# Perturbative order of cluster amplitudes

**Result.** Let $|0\rangle$ be a canonical Hartree–Fock determinant whose occupied orbital energies $e_i,e_j$ lie below the virtual ones $e_a,e_b$. Write $H=E_{\rm HF}+F+W$, with the Fock operator $F$ and two-body interaction $W$ normal-ordered. Expand the state that evolves from $|0\rangle$ as $e^T|0\rangle=(1+\sum_nC_n)|0\rangle$, where $T=\sum_nT_n$ and $n$ is the excitation rank. Then

$$T_1=O(W^2),\qquad T_n=O(W^{n-1}),\qquad C_n=O(W^{\lceil n/2\rceil})\qquad(n\ge2).$$

Individual amplitudes may start later or vanish.

## Problem

A six-site Hubbard ring,

$$H=-J\sum_{l,\sigma}(d^\dagger_{l\sigma}d_{l+1,\sigma}+\text{h.c.})+U\sum_l n_{l\uparrow}n_{l\downarrow},$$

holds three electrons of each spin, with assumed parameters $J$ = 1 eV and $U$ = 0.5 eV. Define $c^\dagger_{k\sigma}=6^{-1/2}\sum_le^{i\pi kl/3}d^\dagger_{l\sigma}$, with $k$ modulo 6, and $E^\sigma_{k,k'}=c^\dagger_{k\sigma}c_{k'\sigma}$.

Prove the result. Find $T_1$, the second-order Møller–Plesset (MP2) energy, the leading cluster amplitudes of

$$D=E^\uparrow_{2,1}E^\downarrow_{-2,-1},\quad X=E^\uparrow_{2,1}E^\uparrow_{3,0}E^\downarrow_{3,1},\quad Y=E^\uparrow_{2,1}E^\uparrow_{3,0}E^\uparrow_{-2,-1}E^\downarrow_{3,0},$$

and the leading configuration-interaction coefficient of $Z=\prod_\sigma E^\sigma_{2,1}E^\sigma_{-2,-1}$.

## Solution

**Orders.** For an excited determinant $\mu$, the condition $\langle\mu|e^{-T}He^T|0\rangle=0$ reads

$$\Delta_\mu t_\mu=-\langle\mu|W+[W,T]+\tfrac12[[W,T],T]+\dots|0\rangle,$$

where $\Delta_\mu>0$ is the sum of particle energies minus hole energies. Since normal ordering makes $W|0\rangle$ purely doubly excited, $T_1$ has no first-order part, and $T^{(1)}=\frac14\sum t_{ij}^{ab}c_a^\dagger c_b^\dagger c_jc_i$ with

$$t_{ij}^{ab}=\frac{\langle ab\|ij\rangle}{e_i+e_j-e_a-e_b},\qquad E_{\rm MP2}=\tfrac14\sum_{ijab}\langle ij\|ab\rangle t_{ij}^{ab}.$$

Here $\langle ab\|ij\rangle=\langle ab|ij\rangle-\langle ab|ji\rangle$, and $T^{(p)}$ denotes order $p$.

Suppose that below order $p$ the rank exceeds the order by at most one. An order-$p$ term contains $m$ cluster operators, with orders $p_r$ summing to $p-1$ and ranks $n_r\le p_r+1$. The commutators connect each to $W$, so there are $\kappa\ge m$ contractions. Of the four operators in $W$, $\kappa$ remove particles or holes and $4-\kappa$ create them. The resulting rank is

$$n=\sum_rn_r+2-\kappa\le(p-1+m)+2-m=p+1.$$

By induction, $T_n$ has order at least $n-1$.

$C_n$ consists of products of cluster operators whose ranks sum to $n$. Each factor has order at least half its rank, which gives the bound $\lceil n/2\rceil$. The products $T_2^{n/2}$ (even $n$) and $T_3T_2^{(n-3)/2}$ (odd $n$) enter at that order.

**Ring.** The uniform density makes plane waves canonical orbitals, with $e_k=-2J\cos(\pi k/3)+U/2$ and $k=0,\pm1$ occupied. At fixed spin populations,

$$W=gJ\sum_{q\ne0}\rho_q^\uparrow\rho_{-q}^\downarrow,\qquad\rho_q^\sigma=\sum_kE^\sigma_{k+q,k},$$

where $g=U/(6J)$ = 0.0833. Every single excitation changes the conserved momentum, so $T_1=0$.

**Doubles.** Momentum-conserving opposite-spin doubles have first-order amplitudes $-gJ/\Delta$. Six have $\Delta=4J$, twelve have $6J$ and one has $8J$. Hence

$t_D=-g/4$ = −0.0208,

$E_{\rm MP2}=-g^2J\left(\frac64+\frac{12}6+\frac18\right)=-\frac{29}8g^2J$ = −25.2 meV.

**Triple.** For $X$, $\Delta=9J$. In $[W,T^{(1)}]$, $W$ adds an up-spin excitation and scatters the down-spin one through $[\rho_q,E_{a,i}]=E_{a+q,i}-E_{a,i-q}$. The doubles $E^\uparrow_{3,0}E^\downarrow_{-2,1}$, $E^\uparrow_{3,1}E^\downarrow_{3,-1}$ and $E^\uparrow_{2,0}E^\downarrow_{3,-1}$ (each $6J$) reach $X$ with a plus sign, and $E^\uparrow_{3,0}E^\downarrow_{3,0}$ ($8J$) with a minus sign:

$t_X=\frac{g^2}9\left(\frac36-\frac18\right)=g^2/24$ = 2.89 × 10⁻⁴.

**Quadruples.** For $Y$, $\Delta=12J$. Summing over intermediate determinants gives the third-order terms $\langle Y|[W,T^{(2)}]|0\rangle=-g^3J/6$ and $\frac12\langle Y|[[W,T^{(1)}],T^{(1)}]|0\rangle=-g^3J/12$, so

$t_Y=\frac{g^3}{12}\left(\frac16+\frac1{12}\right)=g^3/48$ = 1.21 × 10⁻⁵.

$Z$ factors in three ways, each with a plus sign, into two momentum-conserving opposite-spin doubles with $\Delta=4J$. Its coefficient therefore starts as

$C_Z=3t_D^2=3g^2/16$ = 0.00130.

Thus $T_2$, $T_3$ and $T_4$ of the ring start at orders $U$, $U^2$ and $U^3$, whereas $C_4$ starts at order $U^2$ through $\frac12T_2^2$.

The line of the quadruple coefficient $C_Z$ runs parallel to that of the triple amplitude $t_X$ when the leading terms are plotted against $U$ on logarithmic axes at $J$ = 1 eV, because both are of second order. The cluster amplitudes $|t_D|$, $t_X$ and $t_Y$ have slopes 1, 2 and 3, one more for each rank, so the quadruple amplitude $t_Y$ falls ever further below $C_Z$ as $U$ decreases.

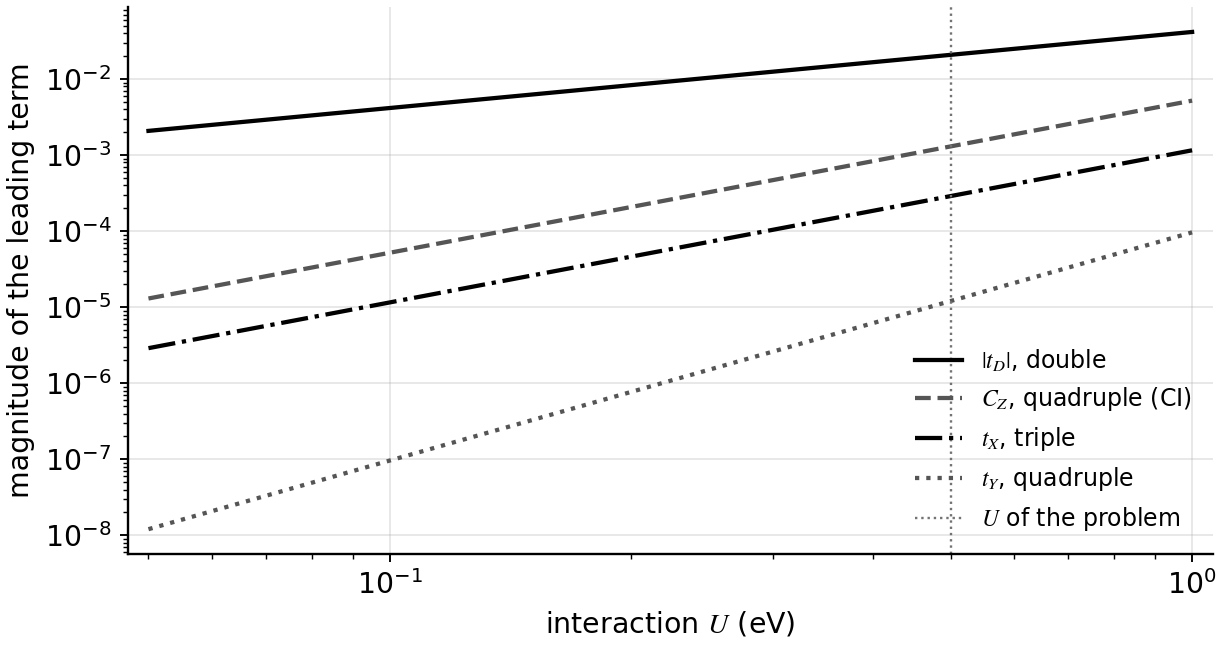

